Seed-inhibition plateau and sudden fatigue

A ferroelectric film can lose nucleation seeds from the first switching cycle while its switchable polarisation stays on a plateau. The polarisation falls when regions begin to lose their last seed.

Premises and notation

The film is divided into isolated regions of equal area. A domain that starts in one region cannot cross into another. A region with at least one active seed reverses completely in each half-cycle and contributes a fixed amount ΔP to the switchable polarisation. A region with no active seed is frozen and contributes nothing.

Before cycling, the number of seeds in a region follows a Poisson distribution with mean m > 0. Cycling inhibits seeds, and after N bipolar cycles a seed is still active with probability s = exp(−N/N₀), where N₀ is a number of cycles. Let Q(N) be the probability that a region has no active seed. The expected switchable polarisation per region is ΔP [1 − Q(N)], and its value normalised to the uncycled film is

p(N) = [1 − Q(N)] / [1 − Q(0)].

The result to be derived is

p(N) = [1 − exp(−m e^(−N/N₀))] / [1 − e^(−m)],

together with the half-polarisation point N½ ≈ N₀ ln(m/ln 2) for large m.

First derivation: counting seeds at a fixed cycle number

Take a region that began with k seeds. Each is inhibited by cycle N with probability 1 − s, independently of the others, so all k are inhibited with probability (1 − s)^k. For k = 0 this equals 1, as it must for a region that never had a seed. Averaging over the Poisson distribution gives

Q = Σₖ e^(−m) (m^k/k!) (1 − s)^k, with k = 0, 1, 2, …

The sum is the exponential series with argument m(1 − s). Hence

Q = e^(−m) e^(m(1 − s)) = e^(−ms).

At N = 0, s = 1 and Q(0) = e^(−m). Substituting both values into the definition of p gives

p = (1 − e^(−ms)) / (1 − e^(−m)), with s = e^(−N/N₀).

For the half point, set p = 1/2:

e^(−ms) = 1 − (1 − e^(−m))/2 = (1 + e^(−m))/2.

Taking the logarithm gives ms = ln[2/(1 + e^(−m))], and solving s = e^(−N/N₀) for N gives

N½ = N₀ ln{ m / ln[2/(1 + e^(−m))] }.

As m grows, e^(−m) tends to zero and the inner logarithm tends to ln 2. This leaves N½ ≈ N₀ ln(m/ln 2).

Second derivation: a rate equation for the seed population

Now follow the population through cycling. Let x = N/N₀ be treated as continuous, and let Pₖ(x) be the probability that a region has k active seeds. In an interval dx each active seed is inhibited with probability dx, so a region with k active seeds loses one with probability k dx. State k gains from state k + 1 and loses to state k − 1:

dPₖ/dx = (k + 1) Pₖ₊₁ − k Pₖ.

Define the generating function G(z, x) = Σₖ Pₖ(x) z^k for 0 ≤ z ≤ 1. Multiply the rate equation by z^k and sum over k. The gain term becomes ∂G/∂z and the loss term becomes z ∂G/∂z, so

∂G/∂x = (1 − z) ∂G/∂z.

Consider a curve z(x) obeying dz/dx = z − 1. Along it,

dG/dx = ∂G/∂x + (z − 1) ∂G/∂z = 0,

so G keeps its initial value. The curve that reaches z at x started from z₀ with z − 1 = (z₀ − 1)e^x, or

z₀ = 1 + (z − 1)e^(−x).

The initial Poisson distribution has G(z₀, 0) = exp[m(z₀ − 1)]. Therefore

G(z, x) = exp[m(z − 1)e^(−x)].

This is the generating function of a Poisson distribution with mean m e^(−x). The probability of having no active seed is the coefficient of z⁰:

Q = P₀(x) = G(0, x) = exp(−m e^(−x)).

With Q(0) = e^(−m), the definition of p again gives

p = [1 − exp(−m e^(−x))] / [1 − e^(−m)].

The half point for large m follows here from a shift of the cycle axis. Put x = ln m + u. Then m e^(−x) = e^(−u), and as m → ∞ at fixed u,

p → 1 − exp(−e^(−u)).

The limiting curve has a fixed shape, and m sets its position. It equals 1/2 when e^(−u) = ln 2, which means u = −ln(ln 2). Thus x = ln m − ln(ln 2), or N½ ≈ N₀ ln(m/ln 2).

Why there is a plateau and then a fall

Differentiating the result gives

dp/dx = −a e^(−a) / (1 − e^(−m)), with a = m e^(−x).

Here a is the mean number of active seeds left per region. The function a e^(−a) is largest at a = 1. For m > 1 the steepest fall therefore comes at N = N₀ ln m, when one active seed per region remains on average. The initial slope is smaller than the steepest slope by the factor m e^(1 − m).

The plateau is also visible when half of the seeds have been inhibited. Then s = 1/2, and the lost fraction of the polarisation is

1 − p = (e^(−m/2) − e^(−m)) / (1 − e^(−m)) = 1/(e^(m/2) + 1).

For large m this loss is exponentially small. In the opposite limit, m → 0, p tends to e^(−N/N₀): the polarisation then follows the seed survival directly and there is no plateau.

The word "sudden" has a definite meaning on a logarithmic cycle axis. Let N_q be the cycle number at which p = q, with 0 < q < 1. For large m,

N_q ≈ N₀ [ln m − ln(−ln(1 − q))].

The difference between two such cycle numbers tends to a constant multiple of N₀, while each of them grows as N₀ ln m. Their ratio tends to 1, so the fall becomes sharper on the logarithmic axis as m increases.

A model Pb(Zr,Ti)O₃ capacitor on SrRuO₃

The following parameters are assumed: an interface seed density of 10¹² cm⁻², square regions of side 100 nm and N₀ = 10⁹ cycles. The numbers below belong to this model. The mean seed number is density times region area, m = 100.

The half point is N½ = 4.97 N₀, or 4.97 × 10⁹ cycles. When half of the seeds are inhibited, the expected lost fraction of the polarisation is 1.93 × 10⁻²². Later stages are:

N = 2N₀: 13.5 active seeds per region, lost fraction 1.33 × 10⁻⁶
N = 4N₀: 1.83 active seeds per region, lost fraction 0.160
N = 5N₀: 0.674 active seeds per region, lost fraction 0.510
N = 6N₀: 0.248 active seeds per region, lost fraction 0.780
N = 8N₀: 0.0335 active seeds per region, lost fraction 0.967

The polarisation passes 9/10 of its initial value at 3.77 N₀ and 1/10 at 6.86 N₀, a ratio of 1.82. With one tenth of the seed density and the other parameters unchanged, the half point moves down to 2.67 N₀ and the ratio rises to 3.10. In this model a high seed density thus both delays the fall and sharpens it on the logarithmic axis.

The step from seed survival to polarisation, p = (1 − e^(−ms))/(1 − e^(−m)), is plotted for m = 100 and m = 10, together with the active seed fraction s itself, at fixed N₀ = 10⁹ cycles and region side 100 nm. Both polarisation curves are still on their plateau when s has fallen to one half, and the curve for the higher seed density falls later and more steeply.

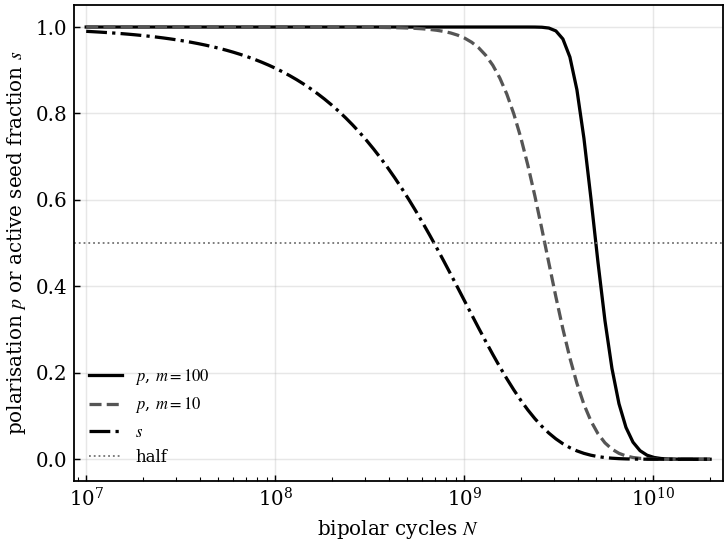

What each route assumes

Both routes use the Poisson distribution of initial seeds, equal and isolated regions, and complete reversal from a single active seed. They differ in what they require of the inhibition process.

The counting route requires that, at the cycle number considered, seeds are active independently of one another with the same probability s = e^(−N/N₀). It makes no statement about the path by which a seed reached its state. If the survival probability is some other function s(N), the same sum gives p = (1 − e^(−ms(N)))/(1 − e^(−m)), and for large m the half point lies where s(N) ≈ ln 2/m.

The rate route takes the exponential survival law from a premise about the process: each active seed has the constant inhibition rate 1/N₀ per cycle, whatever its age and however many other seeds are active. It also assumes that inhibited seeds do not recover, that no new seeds form, and that N can be treated as continuous. If the rate per seed is instead a function r(N), common to all seeds, the derivation holds with x replaced by the integral of r from 0 to N.